# Appendix A. Superfluid weight of an isolated flat band and its Chern bound

## A.1 Model and statement

Consider a two-dimensional lattice of $N$ cells of area $A_c$. A site $j$ is specified by a cell and an orbital $\alpha$, and lies at $\mathbf r_j$. Two electrons of opposite spin on one site attract with energy $-U$, where $U>0$. An overbar denotes the Brillouin-zone average, $\overline X=A_c\int X\,d^2k/(2\pi)^2$, and $N$ is taken large enough that averages over the $\mathbf k$ grid can be replaced by it. Repeated Cartesian indices $a,b$ are summed. Four premises define the model.

1. **Isolated flat band.** The spin component $S_z$ is conserved. Each spin has one flat band at energy zero, separated from the other bands by a gap much larger than $U$ and $k_BT$. The Hamiltonian is the interaction projected onto this band.
2. **Time reversal.** The spin-up Bloch state has amplitudes $N^{-1/2}e^{i\mathbf k\cdot\mathbf r_j}u_\alpha(\mathbf k)$, with $u$ normalised, and the spin-down band has $u_\alpha^*(-\mathbf k)$ in place of $u_\alpha(\mathbf k)$. The projector $P_{\alpha\beta}=u_\alpha u_\beta^*$ is smooth in $\mathbf k$.
3. **Uniform pairing.** $\overline{P_{\alpha\alpha}}=n_\phi$ on $1/n_\phi$ orbitals. The band has no weight on the remaining orbitals, which are dropped.
4. **Connected orbitals.** The orbitals cannot be divided into two groups between which $P_{\alpha\beta}$ vanishes for all $\mathbf k$.

A pair phase $\theta=2\mathbf q\cdot\mathbf r$ is imposed by adding $\mathbf q$ to the wave vector of every electron. After the common factor $e^{i\mathbf q\cdot\mathbf r_j}$ is removed, the projected site operators are

$$c_{j\uparrow}=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_j}u_\alpha(\mathbf k+\mathbf q)\,d_{\mathbf k\uparrow},\qquad c_{j\downarrow}=\frac1{\sqrt N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r_j}u^*_\alpha(\mathbf k-\mathbf q)\,d_{\mathbf k\downarrow}.\tag{A1}$$

Here $d_{\mathbf k\uparrow}$ and $d_{\mathbf k\downarrow}$ annihilate band electrons of wave vectors $\mathbf k+\mathbf q$ and $-\mathbf k+\mathbf q$. The Hamiltonian is

$$H(\mathbf q)=-U\sum_j n_{j\uparrow}n_{j\downarrow},\qquad n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}.\tag{A2}$$

Let $\nu$ be the number of electrons per cell and spin, with $0<\nu<1$. The superfluid weight, an energy, is defined by the increase $\tfrac12D_{ab}q_aq_b$ of the free energy per area at fixed $\nu$. The result to be derived is that at $T=0$

$$D_{ab}=8Un_\phi\,\nu(1-\nu)\,\mathcal G_{ab},\qquad \mathcal G_{ab}=\int\frac{d^2k}{(2\pi)^2}\,g^{\min}_{ab}(\mathbf k),\tag{A3}$$

where $g^{\min}$ is the minimal quantum metric defined next.

## A.2 The minimal metric

With $\partial_a=\partial/\partial k_a$, the quantum metric is $g_{ab}=\tfrac12\operatorname{Tr}(\partial_aP\,\partial_bP)$. Since $\operatorname{Tr}P^2=1$,

$$\operatorname{Tr}[P(\mathbf k+\mathbf q)P(\mathbf k-\mathbf q)]=1-\tfrac12\operatorname{Tr}[P(\mathbf k+\mathbf q)-P(\mathbf k-\mathbf q)]^2=1-4g_{ab}q_aq_b+O(q^4).\tag{A4}$$

Displacing each orbital by $\boldsymbol\delta_\alpha$ at fixed hopping amplitudes replaces $u_\alpha$ by $u^\delta_\alpha=e^{-i\mathbf k\cdot\boldsymbol\delta_\alpha}u_\alpha$. The operators (A1) acquire phases that cancel in (A2), so $H$ is unchanged, but the metric becomes a different function $g^\delta$.

Write $x_\alpha=\mathbf q\cdot\boldsymbol\delta_\alpha$, with $x$ the column and $\hat x$ the diagonal matrix of these numbers. Up to a unitary transformation, $q_a\partial_aP$ becomes $q_a\partial_aP-i[\hat x,P]$. Squaring, taking the trace and averaging gives

$$q_aq_b\,\overline{g^\delta_{ab}}=q_aq_b\,\overline{g_{ab}}-2q_a\,x^Tv_a+x^TLx,\tag{A5}$$

with the real quantities

$$(v_a)_\alpha=\tfrac i2\,\overline{[P,\partial_aP]_{\alpha\alpha}},\qquad L_{\alpha\beta}=n_\phi\delta_{\alpha\beta}-\overline{|P_{\alpha\beta}|^2}.\tag{A6}$$

Because $\sum_\beta|P_{\alpha\beta}|^2=P_{\alpha\alpha}$,

$$x^TLx=\tfrac12\sum_{\alpha\beta}\overline{|P_{\alpha\beta}|^2}\,(x_\alpha-x_\beta)^2 .$$

Thus $L$ is positive semidefinite, and by premise 4 its kernel is spanned by the uniform vector. Each $v_a$ is orthogonal to that vector, since a commutator is traceless. Let $L^+$ be the inverse of $L$ on the orthogonal complement. The displacements $\delta_{\alpha a}=(L^+v_a)_\alpha$ minimise (A5) for every direction of $\mathbf q$ at once. The metric for these positions is $g^{\min}$, and

$$A_c\,\mathcal G_{ab}=\overline{g^{\min}_{ab}}=\overline{g_{ab}}-v_a^TL^+v_b.\tag{A7}$$

## A.3 First route: the mean-field free energy

**Decoupling.** Introduce pair fields $\Delta_\alpha=U\langle c_{j\downarrow}c_{j\uparrow}\rangle$ that are the same in every cell. The Hartree shift is held at its $\mathbf q=0$ value $-Un_\phi\nu$, which is common to all orbitals. Let $\xi$ be the shifted band energy measured from the chemical potential. Inserting (A1) gives

$$H_{\rm MF}=\sum_{\mathbf k}\Big[\xi\sum_\sigma d^\dagger_{\mathbf k\sigma}d_{\mathbf k\sigma}-\big(\Delta_{\mathbf k}d^\dagger_{\mathbf k\uparrow}d^\dagger_{\mathbf k\downarrow}+\text{h.c.}\big)\Big]+\frac NU\sum_\alpha|\Delta_\alpha|^2,$$

$$\Delta_{\mathbf k}=\sum_\alpha u_\alpha^*(\mathbf k+\mathbf q)\,\Delta_\alpha\,u_\alpha(\mathbf k-\mathbf q).\tag{A8}$$

Each $\mathbf k$ has four states, with energies $\xi-E_{\mathbf k}$, $\xi$, $\xi$ and $\xi+E_{\mathbf k}$, where $E_{\mathbf k}=(\xi^2+|\Delta_{\mathbf k}|^2)^{1/2}$. Summing their Boltzmann factors gives the grand potential per cell,

$$\Omega=\frac1U\sum_\alpha|\Delta_\alpha|^2+\xi-\overline{f(|\Delta_{\mathbf k}|^2)},\qquad f(s)=2k_BT\ln\Big[2\cosh\frac{\sqrt{\xi^2+s}}{2k_BT}\Big].\tag{A9}$$

The free energy per cell is $F=\Omega-2\nu\xi$, evaluated where it is stationary in $\xi$ and in all $\Delta_\alpha$.

**Solution at $\mathbf q=0$.** A uniform real field $\Delta_\alpha=\Delta$ gives $\Delta_{\mathbf k}=\Delta$ and a constant $E_{\mathbf k}=E$. Stationarity in $\Delta_\alpha$ requires $\Delta/U=f'(\Delta^2)\,\Delta\,\overline{P_{\alpha\alpha}}$, which by premise 3 is the same equation for every orbital. For $\Delta\ne0$,

$$f'(\Delta^2)=\frac{\tanh(E/2k_BT)}{2E}=\frac1{Un_\phi}.\tag{A10}$$

Stationarity in $\xi$ gives $2\nu=1-2\xi f'$, so $\xi=Un_\phi(\tfrac12-\nu)$. At $T=0$ the quasiparticle gap and the pair field are therefore

$$E_0=\tfrac12Un_\phi,\qquad \Delta^2=E_0^2-\xi^2=U^2n_\phi^2\,\nu(1-\nu).\tag{A11}$$

**Amplitudes.** At finite $\mathbf q$ write $\Delta_\alpha=(\Delta+\rho_\alpha)e^{2ix_\alpha}$ with real $\rho_\alpha$ and $x_\alpha$. The reversal $(\mathbf q,x)\to(-\mathbf q,-x)$ conjugates $\Delta_{\mathbf k}$ and leaves $F$ unchanged. Hence the quadratic part of $F$ has no term coupling $\mathbf q$ or $x$ to $\rho$ or to a change of $\xi$.

Using (A10) and $P_{\alpha\alpha}P_{\beta\beta}=|P_{\alpha\beta}|^2$, the part quadratic in $\rho$ is

$$\frac{\rho^TL\rho}{Un_\phi}-2\Delta^2f''(\Delta^2)\,\overline{\Big(\sum_\alpha\rho_\alpha P_{\alpha\alpha}\Big)^2}.$$

It is positive definite, because $f''<0$ and the second term is nonzero for uniform $\rho$. Also $\partial^2F/\partial\xi^2<0$, so the stationary point is nondegenerate in these variables. They shift at order $q^2$ and, by stationarity, affect $F$ at order $q^4$. We may set $\rho=0$ and keep $\xi$ fixed.

**Phases.** For $\mathbf q\neq0$ any set of phases can be written as $x_\alpha=\mathbf q\cdot\boldsymbol\delta_\alpha$. Equation (A8) then reads

$$\Delta_{\mathbf k}=\Delta\,\langle u^\delta(\mathbf k+\mathbf q)|u^\delta(\mathbf k-\mathbf q)\rangle .$$

Relative phases of the pair field thus act as orbital displacements. By (A4), $|\Delta_{\mathbf k}|^2=\Delta^2(1-4g^\delta_{ab}q_aq_b)$ to second order. Expanding (A9) and using (A10),

$$F(\mathbf q)-F(0)=\frac{4\Delta^2}{Un_\phi}\,q_aq_b\,\overline{g^\delta_{ab}}.$$

Stationarity in the phases is the minimisation of (A5), which replaces $g^\delta$ by $g^{\min}$. Dividing by $A_c$ and comparing with $\tfrac12D_{ab}q_aq_b$ gives

$$D_{ab}(T)=\frac{8\Delta(T)^2}{Un_\phi}\,\mathcal G_{ab}.\tag{A12}$$

At $T=0$, substitution of (A11) yields (A3).

## A.4 Second route: pseudospin symmetry and a single pair

This route uses no decoupling. A symmetry fixes the dependence of the energy on filling, and the two-electron problem fixes its coefficient.

**Sum of squares.** From (A1) and premise 3, $\{c_{j\sigma},c^\dagger_{j\sigma}\}=n_\phi$, so $n_{j\sigma}^2=n_\phi n_{j\sigma}$. Also $\sum_jn_{j\sigma}=N_\sigma$, the number of electrons of spin $\sigma$. Therefore

$$H=K-\tfrac12Un_\phi(N_\uparrow+N_\downarrow),\qquad K=\frac U2\sum_jm_j^2,\qquad m_j=n_{j\uparrow}-n_{j\downarrow}.\tag{A13}$$

At fixed particle number the dependence on $\mathbf q$ resides in $K$, which is positive semidefinite.

**Pseudospin.** Define $\psi_{\mathbf k+}=d_{\mathbf k\uparrow}$ and $\psi_{\mathbf k-}=d^\dagger_{\mathbf k\downarrow}$. With $-n_{j\downarrow}=c_{j\downarrow}c^\dagger_{j\downarrow}-n_\phi$,

$$m_j=\sum_{s=\pm}\sum_{\mathbf k\mathbf k'}W^j_{\mathbf k\mathbf k'}(s\mathbf q)\,\psi^\dagger_{\mathbf ks}\psi_{\mathbf k's}-n_\phi,\tag{A14}$$

$$W^j_{\mathbf k\mathbf k'}(\mathbf q)=\frac1Ne^{i(\mathbf k'-\mathbf k)\cdot\mathbf r_j}\,u^*_\alpha(\mathbf k+\mathbf q)\,u_\alpha(\mathbf k'+\mathbf q).$$

Rotations in the index $s$ are generated by

$$\eta^+=(\eta^-)^\dagger=\sum_{\mathbf k}d^\dagger_{\mathbf k\uparrow}d^\dagger_{\mathbf k\downarrow},\qquad \eta_z=\tfrac12(N_\uparrow+N_\downarrow-N).$$

Choose the phase of $u$ smooth near each grid point and expand $m_j=m_j^{(0)}+m_j^{(1)}+m_j^{(2)}+\dots$ in powers of $\mathbf q$. The even orders treat both values of $s$ alike and are pseudospin scalars. The term $m_j^{(1)}$ carries a factor $s$ and is the $z$ component of a pseudospin vector.

**Ground states.** The empty band $|0\rangle$ has $\eta_z=-N/2$ and is annihilated by $\eta^-$ and by every $m_j^{(0)}$. Since $m_j^{(0)}$ commutes with $\eta^+$, it also annihilates the states

$$|N_p\rangle\propto(\eta^+)^{N_p}|0\rangle,\qquad N_p=0,1,\dots,N.$$

These are ground states of $K_0=K(0)$ with eigenvalue zero. They form one multiplet of pseudospin $N/2$, with $\eta_z=N_p-N/2$. We assume that $|N_p\rangle$ is the sole zero mode of $K_0$ in the sector $N_\uparrow=N_\downarrow=N_p$.

**Dependence on filling.** The first-order perturbation $K_1=\tfrac U2\sum_j\{m_j^{(0)},m_j^{(1)}\}$ has zero expectation value in $|N_p\rangle$, and so has the second-order term containing $m_j^{(2)}$. Nondegenerate perturbation theory leaves

$$\delta E(N_p)=\Big\langle N_p\Big|\,\frac U2\sum_j\big(m_j^{(1)}\big)^2-K_1RK_1\,\Big|N_p\Big\rangle,\tag{A15}$$

where $R$ is the inverse of $K_0$ on the complement of its kernel.

The operator $R$ is a scalar, while $K_1$ and $m_j^{(1)}$ are $z$ components of vectors. The operator in (A15) is therefore the $zz$ component of a Cartesian tensor. The antisymmetric part of a tensor has no $zz$ component, so ranks 0 and 2 remain. By the Wigner–Eckart theorem their expectation values within the multiplet have the form $A+B\eta_z^2$.

The empty band has $K=0$ for every $\mathbf q$, so this expression vanishes at $\eta_z=-N/2$. It is thus proportional to $N^2/4-\eta_z^2=N_p(N-N_p)$. Normalising to the energy $\varepsilon(\mathbf q)=\delta E(1)$ of one pair,

$$\delta E(N_p)=\frac{N_p(N-N_p)}{N-1}\,\varepsilon(\mathbf q).\tag{A16}$$

**One pair.** On the states $\sum_{\mathbf k}\phi_{\mathbf k}d^\dagger_{\mathbf k\uparrow}d^\dagger_{\mathbf k\downarrow}|0\rangle$, the Hamiltonian (A2) acts as the matrix $-(U/N)w^\dagger w$, where $w_{\alpha\mathbf k}=u_\alpha(\mathbf k+\mathbf q)u^*_\alpha(\mathbf k-\mathbf q)$. The nonzero eigenvalues of $w^\dagger w$ and $ww^\dagger$ coincide. The lowest pair energy is therefore $-U\lambda$, with $\lambda$ the largest eigenvalue of the orbital matrix

$$h_{\alpha\beta}(\mathbf q)=\overline{P_{\alpha\beta}(\mathbf k+\mathbf q)\,P_{\beta\alpha}(\mathbf k-\mathbf q)}.\tag{A17}$$

At $\mathbf q=0$, $h=n_\phi-L$. Its largest eigenvalue $n_\phi$ is nondegenerate and has the unit eigenvector $e=\sqrt{n_\phi}\,(1,\dots,1)^T$. Equation (A4) gives $e^The=n_\phi(1-4\overline{g_{ab}}q_aq_b)$ to second order. The part $h_1$ of $h$ that is linear in $\mathbf q$ satisfies

$$(h_1e)_\alpha=\sqrt{n_\phi}\,q_a\overline{[\partial_aP,P]_{\alpha\alpha}}=2i\sqrt{n_\phi}\,q_a(v_a)_\alpha .$$

The energy denominators of perturbation theory are the nonzero eigenvalues of $L$. To second order,

$$\lambda=e^The+(h_1e)^\dagger L^+(h_1e)=n_\phi\Big[1-4q_aq_b\big(\overline{g_{ab}}-v_a^TL^+v_b\big)\Big].$$

The combination (A7) has appeared, and $\varepsilon=U(n_\phi-\lambda)$ becomes

$$\varepsilon(\mathbf q)=4Un_\phi A_c\,\mathcal G_{ab}\,q_aq_b.\tag{A18}$$

Insert this into (A16), set $N_p=\nu N$ and divide by the area $NA_c$:

$$D_{ab}=\frac N{N-1}\,8Un_\phi\,\nu(1-\nu)\,\mathcal G_{ab}.$$

The limit $N\to\infty$ is again (A3).

## A.5 The Chern bound and the vortex criterion

Define the Berry connection $\mathcal A_a=i\langle u|\partial_au\rangle$, the curvature $\mathcal B=\partial_x\mathcal A_y-\partial_y\mathcal A_x$ and the spin-up Chern number $C=\int\mathcal B\,d^2k/2\pi$. With $\epsilon_{xy}=1$,

$$\langle\partial_au|(1-P)|\partial_bu\rangle=g_{ab}-\tfrac i2\epsilon_{ab}\mathcal B .$$

The squared norms of $(1-P)(\partial_x\pm i\partial_y)|u\rangle$ are $\operatorname{tr}g\pm\mathcal B$, so $\operatorname{tr}g\ge|\mathcal B|$ for any choice of orbital positions.

A displacement adds the periodic function $\sum_\alpha\boldsymbol\delta_\alpha P_{\alpha\alpha}$ to the connection. Its curl integrates to zero, so $C$ is unchanged. The inequality applied to $g^{\min}$ then gives $\operatorname{tr}\mathcal G\ge|C|/2\pi$. For an isotropic response, $\mathcal G_{ab}=\mathcal G\delta_{ab}$ and $D_{ab}=D\delta_{ab}$, it follows that $\mathcal G\ge|C|/4\pi$ and, at $T=0$,

$$D\ge\frac2\pi\,Un_\phi\,\nu(1-\nu)\,|C|.\tag{A19}$$

The pair carries momentum $2\hbar\mathbf q$. Writing $\varepsilon=(2\hbar q)^2/2m_p$ in (A18) defines its mass, which for $C\neq0$ obeys

$$m_p=\frac{\hbar^2}{2Un_\phi A_c\mathcal G}\le\frac{2\pi\hbar^2}{Un_\phi A_c|C|}.\tag{A20}$$

Since $\nabla\theta=2\mathbf q$, the free-energy density is $\tfrac12J(\nabla\theta)^2$ with $J=D/4$. The Nelson–Kosterlitz criterion $k_BT_{\rm BKT}=\pi J/2$ for the Berezinskii–Kosterlitz–Thouless transition becomes

$$k_BT_{\rm BKT}=\frac\pi8\,D(T_{\rm BKT}),\tag{A21}$$

where $D$ is the long-wavelength weight just below the transition.

The criterion presupposes that $\theta$ is the sole soft variable. The pseudospin rotations of Section A.4 turn pair amplitude into density at no cost in $K_0$, so this is a premise added to (A2). Whenever (A21) is used, the local density is taken to be held at $\nu$ by a further stiffness, such as a charging energy, that leaves $D$ unchanged.

## A.6 A model moiré channel

Consider a model twisted-bilayer channel with one time-reversed pair of flat bands obeying premises 1–4. Its assumed parameters are an isotropic response, a Chern number of magnitude $|C|$ equal to 1, a cell area of 100 nm² and a quasiparticle gap $E_0$ of 1 meV. By (A11), $Un_\phi$ is then 2.0 meV. At $\nu=1/2$ the bound (A19) requires $D$ to be at least 0.318 meV, and (A20) limits the pair mass to at most 2.39 electron masses.

Let $T_*$ be the solution of (A21) with the mean-field weight (A12) inserted. At half filling $\xi=0$, and $y=\Delta(T_*)/E_0$ satisfies

$$y=\tanh\frac1{\pi\mathcal Gy},\qquad k_BT_*=\frac\pi2\,\mathcal GE_0y^2.$$

The weight (A12) is proportional to $\mathcal G$ and decreases with temperature, so $T_*$ increases with $\mathcal G$. At the lower bound $\mathcal G=1/4\pi$ the root $y$ is 0.9993, and hence the model's $T_*$ is at least 1.45 K. It lies below the temperature $E_0/2k_B$, here 5.80 K, at which the solution of (A10) reaches $\Delta=0$.

The metric $\mathcal G$ is varied in the plot of $T_*$ at fixed $\nu=1/2$ and $E_0$ = 1 meV; a band with $|C|$ = 1 lies on or to the right of the vertical line. Near this bound $T_*$ follows the straight line $\pi\mathcal GE_0/2k_B$ obtained by inserting the zero-temperature weight in (A21). At larger $\mathcal G$ the thermal reduction of $\Delta$ bends the curve away from that line and keeps it below $E_0/2k_B$.

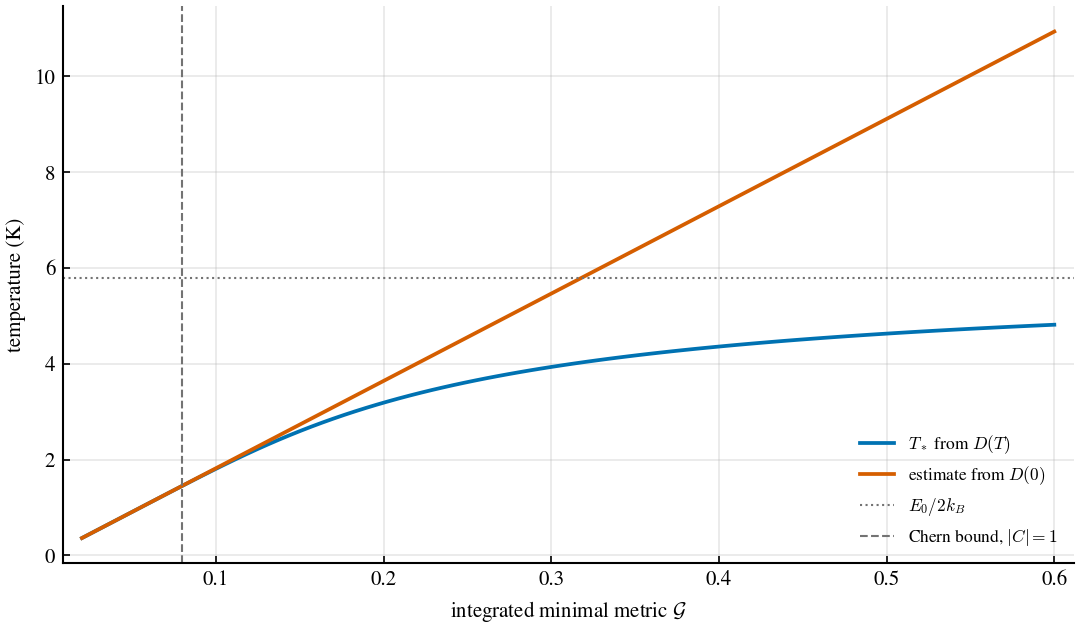

## A.7 What each route assumes

Both routes rest on premises 1–4, but they use them in different steps.

| Ingredient | Mean-field route | Pseudospin route |
|---|---|---|
| Isolated flat band | Makes $\xi$ independent of $\mathbf k$ | Leaves the interaction as the whole Hamiltonian |
| Time reversal | Makes $\Delta_{\mathbf k}$ an overlap of states of one band | Makes $m_j^{(0)}$ a pseudospin scalar |
| Uniform pairing | Lets a uniform $\Delta$ solve the gap equation | Gives the sum of squares (A13) |
| Connected orbitals | Fixes the relative phases of the $\Delta_\alpha$ | Makes the lowest pair level nondegenerate |
| Origin of $\nu(1-\nu)$ | Gap and number equations | Wigner–Eckart theorem |
| Origin of $g^{\min}$ | Relaxation of the pair phases | Second-order mixing of pair levels |

**The first route** assumes in addition that the interaction may be decoupled in the pairing channel with a fixed Hartree shift. It also assumes that the pair field has the lattice period once $e^{2i\mathbf q\cdot\mathbf r}$ is removed. Within these premises it gives the weight (A12) at every temperature at which $\Delta\ne0$.

**The second route** assumes no form for the state at finite $\mathbf q$. It requires $T=0$, a nondegenerate ground state of $K_0$ in the sector considered, and the limit $\mathbf q\to0$ taken before $N\to\infty$. Within these premises it shows that (A3) is the curvature of the ground-state energy per area of the projected Hamiltonian itself.

**The consequences** need further premises on either route. The bound (A19) requires isotropy. The criterion (A21) requires isotropy and a stiff density, and the value of $T_*$ also requires that the long-wavelength weight be identified with the mean-field one.